# Singlet codes: the four-dot block and the twelve-dot array

Four spins with equal isotropic g-factors, in a total singlet, hold one qubit that a common magnetic field cannot disturb, whatever the direction or time dependence of that field. This page solves the four-spin case in closed form, then compares it with the count for any even number $N$ of spins and with its large-$N$ rate.

## Model and conventions

The model system is an array of twelve germanium quantum dots, with one spin-1/2 electron in a fixed orbital of each dot. Spin operators $\mathbf S_i$ are dimensionless, so $S_i^z$ has eigenvalues $\pm 1/2$. The total spin operator is $\mathbf S=\sum_i\mathbf S_i$, and $S$ also denotes its quantum number. The g-factors are isotropic, and the Hamiltonian is

$$H(t)=\sum_{i<j}J_{ij}\,\mathbf S_i\cdot\mathbf S_j+\mu_B\sum_i g_i\,\mathbf B(t)\cdot\mathbf S_i .$$

The field $\mathbf B(t)$ is classical and the same at every dot. Noise is *collective* when all $g_i$ equal one value $g$. The field term is then $g\mu_B\,\mathbf B(t)\cdot\mathbf S$.

A *collective-noise-free subspace* is one in which each collective rotation multiplies all states by a common phase. A subspace of dimension $d$ encodes $\log_2 d$ qubits, or $\lfloor\log_2 d\rfloor$ if whole qubits are required. The rate is $(\log_2 d)/N$.

## Why singlets

Take a state $|\psi\rangle$ in such a subspace. Differentiating the rotation about axis $a$ at zero angle gives $S^a|\psi\rangle=c_a|\psi\rangle$, with a number $c_a$ for each axis. Therefore

$$iS^z|\psi\rangle=[S^x,S^y]|\psi\rangle=(c_xc_y-c_yc_x)|\psi\rangle=0 ,$$

and cyclic permutation gives the same for $S^x$ and $S^y$. Every state of the subspace is a total singlet.

Conversely, a singlet satisfies $\mathbf S|\psi\rangle=0$, so the collective field term vanishes on it at each instant. The exchange term commutes with $\mathbf S$ and maps singlets to singlets. The encoded state thus evolves under exchange alone, for any $\mathbf B(t)$. The largest collective-noise-free subspace is the full singlet space.

## The smallest model: four spins

An odd number of spins has half-integer total spin and hence no singlet. Two spins have one singlet, which gives $\log_2 1=0$ qubits. Four is the next candidate.

Group the dots into pairs 12 and 34. Each pair has spin 0 or 1, and two pair spins couple to total spin 0 if and only if they are equal. This leaves two states. With

$$|s\rangle=\frac{|\uparrow\downarrow\rangle-|\downarrow\uparrow\rangle}{\sqrt2},\quad |t_0\rangle=\frac{|\uparrow\downarrow\rangle+|\downarrow\uparrow\rangle}{\sqrt2},\quad |t_+\rangle=|\uparrow\uparrow\rangle,\quad |t_-\rangle=|\downarrow\downarrow\rangle,$$

and the first factor referring to pair 12, they are

$$|0_L\rangle=|s\rangle|s\rangle,\qquad |1_L\rangle=\frac{|t_+\rangle|t_-\rangle-|t_0\rangle|t_0\rangle+|t_-\rangle|t_+\rangle}{\sqrt3}.$$

The singlet space has dimension 2, so it encodes one qubit in four spins, at a rate of 1/4.

### Exchange inside the code

The identity $\mathbf S_1\cdot\mathbf S_2=\tfrac12[(\mathbf S_1+\mathbf S_2)^2-\tfrac32]$ gives $-3/4$ on $|0_L\rangle$ and $1/4$ on $|1_L\rangle$.

For $\mathbf S_2\cdot\mathbf S_3$, the matrix elements follow in three steps.

1. $S_2^z$ turns the singlet of pair 12 into $-\tfrac12|t_0\rangle$, and $S_3^z$ turns the singlet of pair 34 into $+\tfrac12|t_0\rangle$. The result $-\tfrac14|t_0\rangle|t_0\rangle$ is orthogonal to $|0_L\rangle$ and has overlap $1/(4\sqrt3)$ with $|1_L\rangle$.
2. Both code states are rotationally invariant, so the $x$, $y$ and $z$ parts contribute equally. Hence $\langle0_L|\mathbf S_2\cdot\mathbf S_3|0_L\rangle=0$ and $\langle1_L|\mathbf S_2\cdot\mathbf S_3|0_L\rangle=\sqrt3/4$.
3. On singlets $(\mathbf S_1+\mathbf S_2+\mathbf S_3)^2=\mathbf S_4^2=3/4$, so the three pair products among dots 1, 2 and 3 add up to $-3/4$. Since $|1_L\rangle$ is symmetric under exchange of spins 1 and 2, the products 13 and 23 have equal expectation values in it. Each is $\tfrac12(-\tfrac34-\tfrac14)=-\tfrac12$.

In the basis $(|0_L\rangle,|1_L\rangle)$ this reads

$$\mathbf S_1\cdot\mathbf S_2=\begin{pmatrix}-\tfrac34&0\\0&\tfrac14\end{pmatrix},\qquad
\mathbf S_2\cdot\mathbf S_3=\begin{pmatrix}0&\tfrac{\sqrt3}{4}\\ \tfrac{\sqrt3}{4}&-\tfrac12\end{pmatrix}.$$

With $J_{12}$ and $J_{23}$ switched on and the other couplings zero, the two code energies are

$$E_\pm=-\frac{J_{12}+J_{23}}4\pm\frac12\sqrt{J_{12}^2-J_{12}J_{23}+J_{23}^2}.$$

For assumed couplings $J_{12}=$ 0.001 meV and $J_{23}=$ 0.0006 meV, the splitting divided by $h$ is 211 MHz. It does not contain $\mathbf B$.

The traceless parts of the two matrices are Bloch vectors $(0,0,-\tfrac12)$ and $(\tfrac{\sqrt3}4,0,\tfrac14)$. They have equal length and enclose an angle of $2\pi/3$. Pulses of the two couplings therefore rotate the encoded qubit about two non-parallel axes, and sequences of such rotations generate every one-qubit gate without leaving the singlet space.

## Nearly equal g-factors

Let the g-factors in the block alternate as $g+\tfrac12\Delta g,\ g-\tfrac12\Delta g,\ g+\tfrac12\Delta g,\ g-\tfrac12\Delta g$. Switch exchange off and let a constant field $B$ along $z$ act for a time $t$. Define

$$\varphi=\frac{g\mu_BBt}{\hbar},\qquad \theta=\frac{\Delta g\,\mu_BBt}{\hbar}.$$

The common part of the field term vanishes on $|s\rangle$ and on $|t_0\rangle$. The difference $S_1^z-S_2^z$ exchanges these two states, so each pair evolves as

$$|s\rangle\to\cos\tfrac\theta2\,|s\rangle-i\sin\tfrac\theta2\,|t_0\rangle .$$

Starting from $|0_L\rangle$, the component left in the code is $\cos^2\tfrac\theta2\,|0_L\rangle+\tfrac1{\sqrt3}\sin^2\tfrac\theta2\,|1_L\rangle$. The probability of having left the code is

$$p=1-\cos^4\frac\theta2-\frac13\sin^4\frac\theta2=\frac{\theta^2}2+O(\theta^4).$$

At $\Delta g=0$ it vanishes for every $B$ and $t$.

For comparison, take a single unencoded spin that starts along $+x$ in the same field. The probability of finding it along $-x$ is $\sin^2(\varphi/2)$.

The numbers below use assumed values $g=$ 2, $\Delta g=$ 0.002, $B=$ 0.02 mT and $t=$ 500 ns.

| Quantity | Value |
|---|---|
| common phase $\varphi$ | 1.76 rad |
| differential phase $\theta$ | 0.00176 rad |
| flip probability, unencoded spin | 0.593 |
| leakage probability $p$, four-spin code | 1.55 × 10⁻⁶ |

The common phase drops out of the code's error, and the differential phase remains. These values belong to the model, since $g$, $\Delta g$, $B$ and $t$ are assumed.

## The general count

For $N$ spins, the number of product states with $S^z=M$ is $\binom{N}{N/2+M}$. A multiplet of total spin $S$ contributes one state to each integer $M$ with $|M|\le S$. The states with $M=0$ therefore count all multiplets, and those with $M=1$ count the multiplets with $S\ge1$. The difference is the number of singlets:

$$d_N=\binom{N}{N/2}-\binom{N}{N/2+1}=\frac{N!}{(N/2)!\,(N/2+1)!}.$$

For $N=4$ this is $6-4=2$, in agreement with the two states constructed above.

For the twelve-dot array it is 924 − 792 = 132. This corresponds to 7.04 qubits, or 7 whole qubits. Three separate four-dot blocks hold 3 qubits. The joint code is larger because it also contains states in which individual blocks have non-zero spin while the total spin is zero.

## The asymptotic rate

Put $n=N/2$. Stirling's formula, $\ln n!=n\ln n-n+\tfrac12\ln(2\pi n)+O(1/n)$, gives

$$\log_2\binom{2n}{n}=2n-\tfrac12\log_2(\pi n)+O(1/n).$$

Since $d_N=\binom{2n}{n}/(n+1)$ and $\log_2(n+1)=\log_2n+O(1/n)$,

$$\log_2d_N=2n-\tfrac32\log_2n-\tfrac12\log_2\pi+O(1/n).$$

Inserting $n=N/2$ and dividing by $N$ yields

$$\frac{\log_2d_N}{N}=1-\frac32\frac{\log_2N}{N}+\frac{c}{N}+O\!\left(\frac1{N^2}\right),\qquad c=\frac32-\frac12\log_2\pi .$$

The constant is $c=$ 0.674. The rate tends to one qubit per spin, whereas an array divided into separate four-spin blocks stays at 1/4 for any number of blocks.

## Comparison

"Two terms" means $1-\tfrac32(\log_2N)/N$, and "three terms" adds $c/N$.

| $N$ | $d_N$ | exact rate | two terms | three terms |
|---|---|---|---|---|
| 4 | 2 | 0.250 | 0.250 | 0.419 |
| 12 | 132 | 0.587 | 0.552 | 0.608 |
| 100 | 1.98 × 10²⁷ | 0.9068 | 0.9003 | 0.9071 |

At $N=4$ the two-term expression equals the exact rate, because $\log_24=2$ turns it into $1-\tfrac34=\tfrac14$. This does not make $c$ zero. It means that at $N=4$ the remainder beyond the third term equals $-c/4$ and cancels it. In the other two rows the three-term value lies closer to the exact rate than the two-term value.

The plot below shows the exact rate for every even $N$ from 4 to 100, together with both approximations and the constant rate of separate four-spin blocks. The two-term curve meets the exact rate at $N=4$ and then runs below it, while the three-term curve starts well above and closes in on the exact points as $N$ grows. Beyond $N=4$ the joint code rises steadily away from the rate 1/4 of separate blocks.

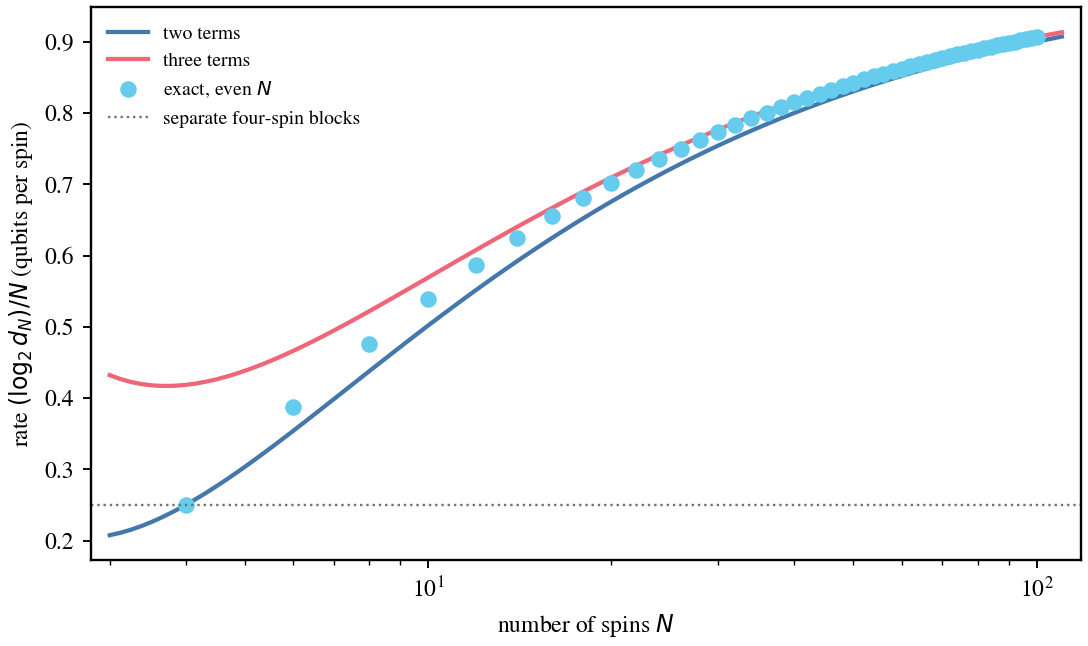

The four-spin block thus realises the exact count $d_4=2$ with explicit states, while the approach of the rate to 1 is a property of joint singlet codes with growing $N$. Both follow from counting the singlets of $N$ spins-1/2, one per dot. The protection of the encoded state also uses equal isotropic g-factors, isotropic exchange and a field common to all dots.